Closed-chamber saturation with precursor depletion: TiCl₄ over a wafer batch

I close the inlet and exhaust valves on a fixed charge of TiCl₄ and let it react with a batch of bare wafers. Each adsorbed molecule lowers the coverage still to be gained and also the gas density that drives the reaction. I want the coverage θ as a function of time, with both effects kept.

1. Model and scaling

The chamber has volume V. The wafers are flat, and their two faces have total area A. Walls and wafer edges are taken as inert. The surface offers s₀ sites per area, where one site is room for one TiCl₄ molecule, so the batch has S = s₀A sites. At t = 0 the gas holds N₀ molecules of TiCl₄ and every site is free. I define

r = N₀/S (initial molecules per site),
θ = occupied sites/S, with θ(0) = 0.

My premises are these:

(a) The gas is well mixed and Maxwellian at a fixed temperature T, so the number of hits per area and time is n v̄/4. Here n is the number density of TiCl₄ and v̄ = √(8k_BT/(πm)) its mean speed.
(b) A hit on a free site reacts with probability β₀, and a hit on an occupied site does not react.
(c) Adsorption is irreversible, and the by-products neither take up sites nor change β₀.
(d) TiCl₄ leaves the gas by adsorption on these sites alone.
(e) The numbers of molecules and sites are large enough to replace random counts by their means.

One site stands for an area 1/s₀. A free site is therefore filled at the rate (β₀ n v̄/4)/s₀, and

dθ/dt = [(β₀ v̄/4)/s₀] n (1 − θ).

Counting molecules gives n = (N₀ − Sθ)/V = (S/V)(r − θ). I insert this and use S/s₀ = A:

dθ/dt = [(β₀ v̄/4)(A/V)] (r − θ)(1 − θ).

The bracket is an inverse time. With

τ = (V/A)/(β₀ v̄/4), x = t/τ,

the problem becomes

dθ/dx = (r − θ)(1 − θ), θ(0) = 0, r > 0.

The claim to be derived, for x ≥ 0, is

θ = r(E − 1)/(rE − 1), E = exp[(r − 1)x], for r ≠ 1,
θ = x/(1 + x), for r = 1.

2. First derivation: separation of variables

I first make sure that I may divide by the right-hand side. The constants θ = 1 and θ = r both solve the differential equation. Its right-hand side is a polynomial in θ, so two different solutions cannot meet. The solution that starts at 0 therefore stays below the smaller of 1 and r. Both factors remain positive and θ increases.

Take r ≠ 1. The partial fractions are

1/[(r − θ)(1 − θ)] = [1/(1 − θ) − 1/(r − θ)]/(r − 1).

Putting the right side over a common denominator gives the numerator (r − θ) − (1 − θ) = r − 1, which confirms the split. I integrate from 0 to θ:

x = [−ln(1 − θ) + ln(r − θ) − ln r]/(r − 1).

Hence

(r − 1)x = ln{(r − θ)/[r(1 − θ)]}.

Exponentiation gives r − θ = rE(1 − θ). Collecting the terms in θ,

θ(rE − 1) = r(E − 1),

so

θ = r(E − 1)/(rE − 1).

The denominator does not vanish for x ≥ 0: if r > 1, then E ≥ 1 and rE > 1; if r < 1, then E ≤ 1 and rE < 1.

For r = 1 the partial fractions are not available, but the integral is direct:

x = ∫₀^θ dθ′/(1 − θ′)² = 1/(1 − θ) − 1 = θ/(1 − θ).

Solving for θ gives θ = x/(1 + x).

3. Second derivation: survival of a free site

Now I follow one site through the dose and do not separate the coverage equation. Let g = nV/S be the number of gas molecules left per site. From the filling rate in section 1, the probability per unit x that a free site is filled is

τ (β₀ n v̄/4)/s₀ = nV/(s₀A) = g.

I collect this hazard into a cumulative exposure

y(x) = ∫₀ˣ g(x′) dx′.

A site that was free at the start is still free with probability e^(−y). All sites see the same gas, so this is also the free fraction:

1 − θ = e^(−y).

The molecule count supplies the second relation, g = r − θ. Since g = dy/dx,

dy/dx = r − 1 + e^(−y), y(0) = 0.

This is nonlinear in y, but it is linear in w = e^y. Multiplying by e^y gives

dw/dx = (r − 1)w + 1, w(0) = 1.

With the integrating factor exp[−(r − 1)x],

w = E + ∫₀ˣ exp[(r − 1)(x − s)] ds.

Both terms are nonnegative and the first is positive, so w > 0 for every x ≥ 0. For r ≠ 1 the integral equals (E − 1)/(r − 1), and

w = [(r − 1)E + E − 1]/(r − 1) = (rE − 1)/(r − 1).

The coverage follows from θ = 1 − 1/w:

θ = 1 − (r − 1)/(rE − 1) = (rE − r)/(rE − 1) = r(E − 1)/(rE − 1).

For r = 1 the integrand is 1 and E = 1. Then w = 1 + x and θ = x/(1 + x). The same integral for w thus covers both cases.

4. Reading the result

From the solution I get the two remainders, for r ≠ 1:

free sites per site: 1 − θ = (r − 1)/(rE − 1),
gas molecules per site: r − θ = (r − 1)rE/(rE − 1).

If r > 1, E grows without bound and θ → 1. The free fraction then falls at late times as [(r − 1)/r] exp[−(r − 1)x]. If r < 1, E → 0 and θ → r: the gas runs out first, and the remaining gas per site falls as r(1 − r) exp[−(1 − r)x]. At r = 1 both remainders equal 1/(1 + x), so the exponential tail is replaced by an algebraic one.

There is also an exchange symmetry. Let φ = θ/r be the fraction of molecules consumed. Dividing the differential equation by r gives

dφ/dx = (1 − φ)(1 − rφ).

With r′ = 1/r and x′ = rx this becomes dφ/dx′ = (r′ − φ)(1 − φ), the original equation with molecules and sites exchanged. Hence φ(x; r) = θ(rx; 1/r).

For planning a dose I need the time to a target coverage θ*, which must be below both 1 and r. The first derivation gives it directly:

t* = τ ln{(r − θ*)/[r(1 − θ*)]}/(r − 1), for r ≠ 1,
t* = τ θ*/(1 − θ*), for r = 1.

If the pressure were held at its initial value, the equation would be dθ/dx = r(1 − θ), with the time −τ ln(1 − θ*)/r. The closed chamber takes longer, because r − θ < r as soon as θ > 0.

5. A model batch

I take 100 wafers of diameter 300 mm in a chamber of 0.1 m³ at 573 K, with a molecular mass of 189.7 amu. The site density s₀ = 2.5 nm⁻² and the reaction probability β₀ = 10⁻⁴ are assumed parameters. The coverages and times below therefore belong to this model.

Two faces per wafer give A = 14.1 m². The mean speed is v̄ = 253 m/s, and the time scale is τ = 1.12 s. For an ideal gas N₀ = p₀V/(k_BT), where p₀ is the initial TiCl₄ partial pressure. Molecules and sites balance at

p₁ = s₀A k_BT/V = 2.80 Pa,

and r = p₀/p₁. I compare two charges after a closed time of 3 s, which is x = 2.68.

Lean charge, p₀ = 2 Pa:
r = 0.715
coverage at the end of the dose: 0.573
coverage after unlimited time: 0.715
TiCl₄ pressure at the end of the dose: 0.398 Pa

Rich charge, p₀ = 4 Pa:
r = 1.43
coverage at the end of the dose: 0.878
coverage after unlimited time: 1
TiCl₄ pressure at the end of the dose: 1.54 Pa

The lean charge cannot saturate the batch, however long I wait. For the rich charge I set the target θ* = 0.99. The closed chamber reaches it after 8.91 s, whereas a pressure held at its initial value would need 3.60 s. A charge with r = 1 would need 111 s to reach the same target. 

How does the size of the charge decide where the coverage ends and how fast it gets there? The plot shows θ against the closed time t for the lean charge (p₀ = 2 Pa), the balanced charge (p₀ = p₁) and the rich charge (p₀ = 4 Pa), with the same batch and chamber at 573 K, s₀ = 2.5 nm⁻² and β₀ = 10⁻⁴. The lean curve levels off at r = 0.715, the rich curve flattens close to full coverage, and the balanced curve is still climbing slowly at the right edge.

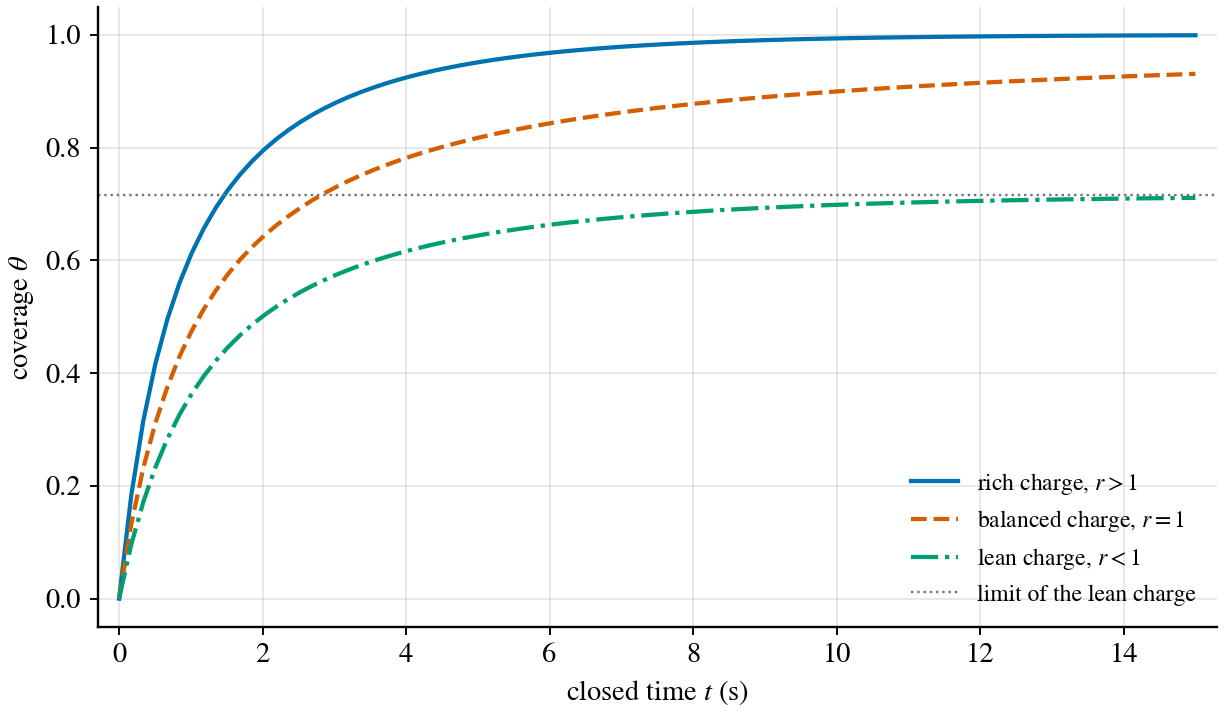

6. What each route assumes

Both routes use premises (a) to (e), a constant β₀ and an initially bare surface. They differ in the mathematical structure they need.

The first route uses a right-hand side that depends on θ alone. This lets me put all of θ on one side. It also uses the fact that solutions cannot cross, which keeps the divisor nonzero, and it treats r = 1 as a separate integral. It does not need the factor 1 − θ in particular: if that factor is replaced by a continuous positive function f(θ), separation still gives x = ∫₀^θ dθ′/[(r − θ′)f(θ′)] as long as θ < r.

The second route needs every free site to have the same hazard g, whatever the state of its neighbours. That premise produces the exponential survival law, and hence the linear equation for w. It needs no division by r − θ or 1 − θ. Nor does it need r to be constant: if a leaking inlet raises the total supply per site to a known r(x), the count becomes g = r(x) − θ, and

dw/dx = [r(x) − 1]w + 1

is still linear. The separation in the first route used constant r and does not carry over to that case.

With constant r and the factor 1 − θ, the conditions of both routes hold, and they give the same coverage for every r > 0 and x ≥ 0.